# Peak gated-diode current for a continuous trap spectrum

A gated diode drives a recombination current through the interface traps under its gate. At a fixed junction bias $V_F$, a sweep of the gate voltage brings this current to a peak whose height measures the trap density. This section derives the peak for traps spread evenly over energy, in forward and in reverse bias.

## Premises and conventions

The elementary charge $q$ is positive, $V_F>0$ is forward bias, and $u=qV_F/kT$. The recombination rate $U$ is counted per area and time, and a negative $U$ means generation. The premises are:

1. **Carriers.** Boltzmann statistics hold. The quasi-Fermi levels at the surface are separated by $E_{Fn}-E_{Fp}=qV_F$, for either sign of $V_F$. With $E_i$ the intrinsic level at the surface,
$$n_s=n_i e^{(E_{Fn}-E_i)/kT},\qquad p_s=n_i e^{(E_i-E_{Fp})/kT},\qquad n_sp_s=n_i^2e^{u}.$$
2. **Traps.** Each trap holds zero or one electron and exchanges carriers with both bands. The capture coefficient $\sigma v_{th}$ is the same for electrons and holes. Emission coefficients keep their equilibrium values under bias.
3. **Spectrum.** The density $D_{it}$, per area and energy, is constant throughout the gap $E_g$, and $E_i$ lies at the middle of the gap.
4. **Geometry.** The surface is uniform over the gated area $A$ and in steady state. The gate voltage shifts $E_i$ continuously, at fixed $V_F$, through the point where $n_s=p_s$.

The trap current is then $I=qAU$.

## Rate of one trap

Let a trap at energy $E$ be occupied with probability $f$, and let $\varepsilon=(E-E_i)/kT$. In equilibrium with Fermi level $E_F$, the occupation obeys $f_0/(1-f_0)=e^{(E_F-E)/kT}$. Detailed balance equates electron capture and emission, so the electron emission coefficient is

$$e_n=\sigma v_{th}\,n_0\frac{1-f_0}{f_0}=\sigma v_{th}n_1,\qquad n_1=n_ie^{\varepsilon}.$$

The same balance for holes gives $e_p=\sigma v_{th}p_1$ with $p_1=n_ie^{-\varepsilon}$.

Under bias, steady state requires equal net capture of electrons and holes:

$$n_s(1-f)-n_1f=p_sf-p_1(1-f)
\quad\Longrightarrow\quad
f=\frac{n_s+p_1}{n_s+p_s+n_1+p_1}.$$

Inserting $f$ in the left side and using $n_1p_1=n_i^2$ gives the net rate of one trap,

$$r(\varepsilon)=\sigma v_{th}\,\frac{n_sp_s-n_i^2}{n_s+p_s+2n_i\cosh\varepsilon}.$$

## Where the peak lies

Write the carrier densities as

$$n_s=n_ie^{u/2+s},\qquad p_s=n_ie^{u/2-s}.$$

Their product has the required value for every $s$, and the gate voltage changes $s$ alone. Their sum is $2n_ie^{u/2}\cosh s$. Hence

$$r(\varepsilon)=\sigma v_{th}n_i\,\frac{e^u-1}{2\,(b+\cosh\varepsilon)},\qquad b=e^{u/2}\cosh s.$$

The numerator does not depend on $s$. The denominator is positive and smallest at $s=0$. Every trap therefore reaches its largest $|r|$ at the same point, $n_s=p_s=n_ie^{u/2}$, whatever its energy. The integrated rate peaks there too, as recombination for $u>0$ and as generation for $u<0$.

## Sum over the spectrum

An energy interval $dE=kT\,d\varepsilon$ holds $D_{it}kT\,d\varepsilon$ traps per area. With $g=E_g/2kT$ and

$$K=\sigma v_{th}D_{it}kT\,n_i,$$

the total rate is

$$U=K\,\frac{e^u-1}{2}\int_{-g}^{g}\frac{d\varepsilon}{b+\cosh\varepsilon}.$$

**Extending the limits.** For $b\ge0$ and $\varepsilon>0$ the integrand is smaller than $2e^{-\varepsilon}$. Moving the limits to $\pm\infty$ thus adds less than $4e^{-g}$ to the integral. Denote the extended integral by $J(b)$; the relative change of $U$ is below $4e^{-g}/J(b)$.

**Evaluating $J$ for $b>1$.** Substitute $t=\tanh(\varepsilon/2)$, for which

$$\cosh\varepsilon=\frac{1+t^2}{1-t^2},\qquad d\varepsilon=\frac{2\,dt}{1-t^2}.$$

The factors $1-t^2$ cancel, and

$$J(b)=\int_{-1}^{1}\frac{2\,dt}{(b+1)-(b-1)t^2}
=\frac{4}{\sqrt{b^2-1}}\,\operatorname{artanh}\sqrt{\frac{b-1}{b+1}}.$$

Put $b=\cosh\theta$ with $\theta>0$. Then $\sqrt{(b-1)/(b+1)}=\tanh(\theta/2)$, so the inverse hyperbolic tangent equals $\theta/2$ and

$$J(b)=\frac{2\operatorname{arccosh}b}{\sqrt{b^2-1}}.$$

**The forward peak.** At $s=0$ the parameter is $b=e^{u/2}$, so $b^2-1=e^u-1$. One square root cancels:

$$\boxed{U_{pk}=\sigma v_{th}D_{it}kT\,n_i\,\sqrt{e^u-1}\;\operatorname{arccosh}\!\left(e^{u/2}\right)\equiv K\,F(u),\qquad u>0.}$$

## Reverse bias

For $u<0$ the parameter at the peak is $b=e^{u/2}<1$. The same substitution now gives

$$J(b)=\int_{-1}^{1}\frac{2\,dt}{(1+b)+(1-b)t^2}
=\frac{4}{\sqrt{1-b^2}}\arctan\sqrt{\frac{1-b}{1+b}}.$$

With $b=\cos\phi$ and $0<\phi<\pi/2$, the root is $\tan(\phi/2)$. Therefore $J=2\arccos(b)/\sqrt{1-b^2}$, and

$$U_{pk}=-K\sqrt{1-e^{u}}\;\arccos\!\left(e^{u/2}\right),\qquad u<0.$$

This is the analytic continuation of the forward result: both the square root and the inverse hyperbolic cosine acquire a factor $i$, and $i^2=-1$. As $u\to-\infty$, the root tends to 1 and the angle to $\pi/2$:

$$\boxed{U_{pk}\to-\frac{\pi}{2}\,\sigma v_{th}D_{it}kT\,n_i.}$$

The two branches join at $u=0$. There $\theta^2\approx u$ and $\sqrt{e^u-1}\approx\sqrt u$, so $U_{pk}\approx Ku$.

## What the spectrum does to the forward peak

**Active energy window.** Compare the continuous spectrum with $N$ traps per area, all at $E_i$. Their peak rate follows from $r(0)$ with $b=e^{u/2}$:

$$U_1=\sigma v_{th}Nn_i\frac{b^2-1}{2(b+1)}=\sigma v_{th}Nn_i\frac{b-1}{2}.$$

Setting $U_1=U_{pk}$ gives $N=D_{it}W$, with the energy window

$$W=2kT\sqrt{\frac{b+1}{b-1}}\;\operatorname{arccosh}b.$$

For $b\to\infty$, $\operatorname{arccosh}b=\ln(b+\sqrt{b^2-1})$ approaches $\ln 2b$, and the window approaches

$$W\to qV_F+2kT\ln2.$$

It thus widens with the separation of the quasi-Fermi levels. This limit belongs to the integral with infinite limits.

**Slope of the peak current.** Define the ideality factor $m$ by $1/m=d\ln I_{pk}/du$. With $e^{u/2}=\cosh\theta$, the peak function is $F=\theta\sinh\theta$ and $u=2\ln\cosh\theta$. Dividing the derivatives with respect to $\theta$,

$$\frac1m=\frac{1/\theta+\coth\theta}{2\tanh\theta}
=\frac{\coth\theta}{2}\left(\coth\theta+\frac1\theta\right).$$

Since $\coth\theta>1$, this gives $m<2$ at every forward bias. For large $\theta$, $m$ tends to $2/(1+1/\theta)$. The midgap level has $m_1=2(1-e^{-u/2})$, obtained from $U_1\propto e^{u/2}-1$.

The slope of the peak current is plotted here as the ideality factor against $u$, for the flat spectrum with infinite integration limits and for the midgap level; no other parameter enters. Both curves rise from near zero towards 2, but the flat spectrum approaches this limit far more slowly. At $u=8$ it gives $m=$ 1.65, while the midgap level gives $m_1=$ 1.96.

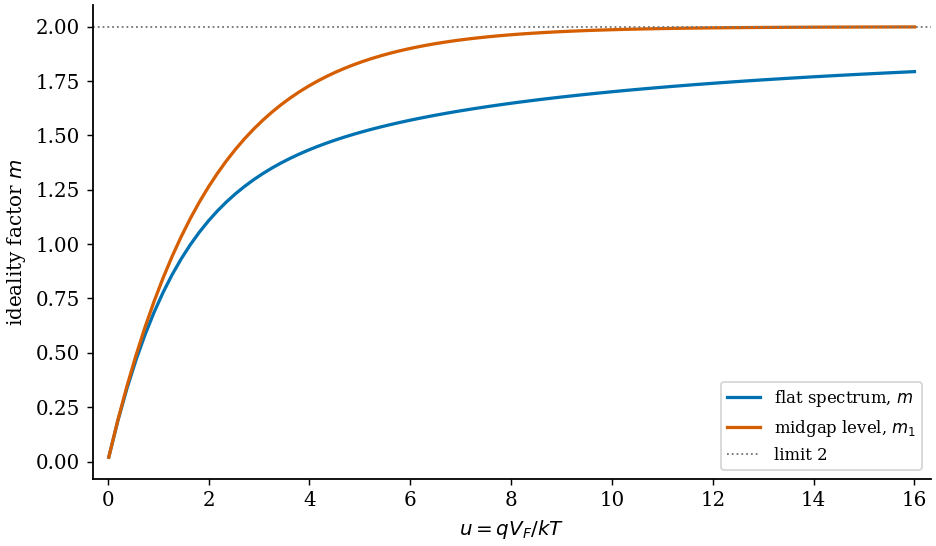

## Reading a stress-induced trap density

Suppose that stress adds traps with a flat spectrum and leaves $\sigma v_{th}$, $n_i$, $A$ and all other current components at the peak unchanged. Subtracting the peak currents before and after stress removes those components. Linearity in $D_{it}$ then gives

$$\Delta D_{it}=\frac{\Delta I_{pk}}{qA\,\sigma v_{th}\,kT\,n_i\,F(u)}.$$

## Numerical illustration: a germanium gated diode

Consider a model germanium diode at 250 K with $V_F=$ 0.1 V and gated area 10⁻⁶ cm². Its peak current has risen by a made-up reading of 5 × 10⁻¹¹ A after stress. The assumed parameters are $\sigma=$ 10⁻¹⁶ cm², $v_{th}=$ 10⁷ cm/s and $n_i=$ 10¹² cm⁻³. The gap is 0.66 eV, a compiled value for 300 K (Wing 2021), which the model assumes to hold at 250 K as well.

The steps are:

| Quantity | Value |
|---|---|
| $kT$ | 21.5 meV |
| $u=qV_F/kT$ | 4.64 |
| $e^{u/2}$ | 10.2 |
| $\theta=\operatorname{arccosh}(e^{u/2})$ | 3.01 |
| $F(u)=\sqrt{e^u-1}\,\theta$ | 30.5 |
| $n_s=p_s$ at the peak | 1.02 × 10¹³ cm⁻³ |

The extraction formula yields

$$\Delta D_{it}=\frac{\Delta I_{pk}}{qA\,\sigma v_{th}\,kT\,n_iF(u)},$$

which equals **4.75 × 10¹¹ eV⁻¹ cm⁻²**.

The finite gap has $g=$ 15.3. The bound $4e^{-g}/J$ limits the relative change caused by the infinite integration limits to less than 1.5 × 10⁻⁶.

The active window is $W=$ 143 meV. A reading that placed all new traps at $E_i$ would therefore report 6.80 × 10¹⁰ traps per cm². The slope distinguishes the two models: the flat spectrum gives $m=$ 1.49, and the midgap level gives $m_1=$ 1.80.

In strong reverse bias the same new traps add a generation current of magnitude

$$|\Delta I_R|=\frac{\pi}{2F(u)}\,\Delta I_{pk},$$

which is 2.57 × 10⁻¹² A. These results belong to the model diode with the assumed capture parameters and intrinsic density.